## Appendix: Onset of stacking-fault shrinkage in a chlorine-free reference oxidation

### Problem

A model silicon wafer is oxidized at $T$ = 1400 K. The oxide thickness follows the parabolic law $x^2=Bt$ from $t=0$. The oxide contains $N$ silicon atoms per unit volume, and self-interstitials are injected into the wafer at a fraction $\theta$ of the rate at which silicon enters the oxide.

Interstitials are removed at the interface by recombination, with flux $k(C-C^\ast)$, and by chlorine, with constant flux $J_{\mathrm{Cl}}$. Here $C$ is their concentration at the interface and $C^\ast$ its equilibrium value. Neglect storage at the interface and leakage into the bulk, including uptake by faults.

An extrinsic stacking fault near the interface is exposed to the concentration $C$. It has energy $\gamma$ per unit area and gains an area $a$ per absorbed interstitial. Treat the interstitials as an ideal dilute solution, and omit stress and the line energy of the bounding dislocation.

All values below are assumed, constant parameters of the model.

| Parameter | Assumed value |
|---|---|
| $B$ | 10⁻¹³ cm² s⁻¹ |
| $N$ | 2 × 10²² cm⁻³ |
| $\theta$ | 0.001 |
| $k$ | 10⁻⁴ cm s⁻¹ |
| $C^\ast$ | 10¹⁵ cm⁻³ |
| $\gamma$ | 0.06 J m⁻² |
| $a$ | 0.06 nm² |

(a) Find the saturation ratio $S=C/C^\ast$ below which the fault shrinks.

(b) Derive the time at which shrinkage begins. Evaluate it, and the oxide thickness then reached, for the reference oxidation with $J_{\mathrm{Cl}}=0$.

(c) Find the chlorine flux that would halve this time.

### Solution

**(a) Threshold.** An interstitial has chemical potential $k_BT\ln S$ relative to equilibrium, where $k_B$ is Boltzmann's constant. Transferring it to the fault changes the free energy by

$$\Delta G=\gamma a-k_BT\ln S .$$

The fault grows for $\Delta G<0$ and shrinks for $\Delta G>0$, so the threshold is

$$S_c=\exp\!\left(\frac{\gamma a}{k_BT}\right).$$

With $\gamma a$ = 22.5 meV and $k_BT$ = 120.6 meV, this gives $S_c$ = 1.205.

**(b) Onset time.** Since $x=\sqrt{Bt}$, the injected flux is $\theta N\,dx/dt=(\theta N/2)\sqrt{B/t}$. Injection balances removal:

$$\frac{\theta N}{2}\sqrt{\frac{B}{t}}=J_{\mathrm{Cl}}+kC^\ast(S-1).$$

Hence, as long as $S$ remains positive,

$$S(t)=1+\frac{1}{kC^\ast}\left(\frac{\theta N}{2}\sqrt{\frac{B}{t}}-J_{\mathrm{Cl}}\right).$$

This function decreases monotonically from arbitrarily large values and crosses $S_c>1$ once. The fault therefore grows before the crossing and shrinks after it. Setting $S(t_c)=S_c$ and solving for the time gives

$$t_c=\frac{B(\theta N)^2}{4\left[J_{\mathrm{Cl}}+kC^\ast(S_c-1)\right]^2}.$$

The recombination flux at threshold is

$J_0=kC^\ast(S_c-1)$ = (10⁻⁴ cm s⁻¹)(10¹⁵ cm⁻³)(0.205) = 2.05 × 10¹⁰ cm⁻² s⁻¹.

For $J_{\mathrm{Cl}}=0$ the onset time becomes $t_0=B(\theta N)^2/(4J_0^2)$, so

$t_0$ = (10⁻¹³ cm² s⁻¹)(2.00 × 10¹⁹ cm⁻³)² / [4 (2.05 × 10¹⁰ cm⁻² s⁻¹)²] = 2.39 × 10⁴ s.

In the model's chlorine-free oxidation, shrinkage thus begins after **6.63 h**. The oxide thickness is then

$x_0=\sqrt{Bt_0}=B\theta N/(2J_0)$ = 488 nm.

**(c) Comparison with chlorine.** With the other parameters fixed, dividing $t_c$ by $t_0$ gives

$$\frac{t_c}{t_0}=\left(1+\frac{J_{\mathrm{Cl}}}{J_0}\right)^{-2}.$$

Any positive chlorine flux therefore brings the onset forward. Halving the time to 3.31 h requires

$J_{\mathrm{Cl}}=(\sqrt2-1)J_0$ = **8.48 × 10⁹ cm⁻² s⁻¹**.

Compared with the chlorine-free oxidation, this flux lowers the saturation ratio $S(t)$ by the same amount, $J_{\mathrm{Cl}}/(kC^\ast)$ = 0.0848, at all times shown in the plot, where both curves use $T$ = 1400 K and the tabulated parameters. The fault grows while $S$ lies above the threshold $S_c$ = 1.205 and shrinks once it falls below. Because $S$ declines slowly near the threshold, this small shift moves the crossing from 6.63 h to 3.31 h.

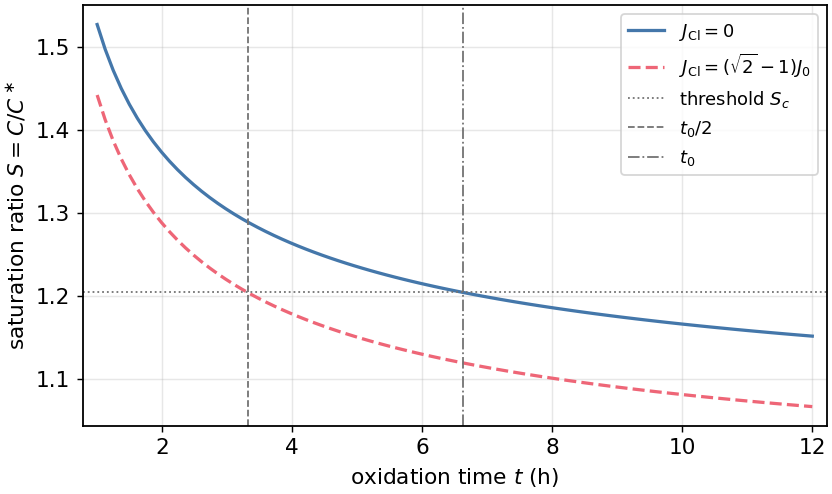

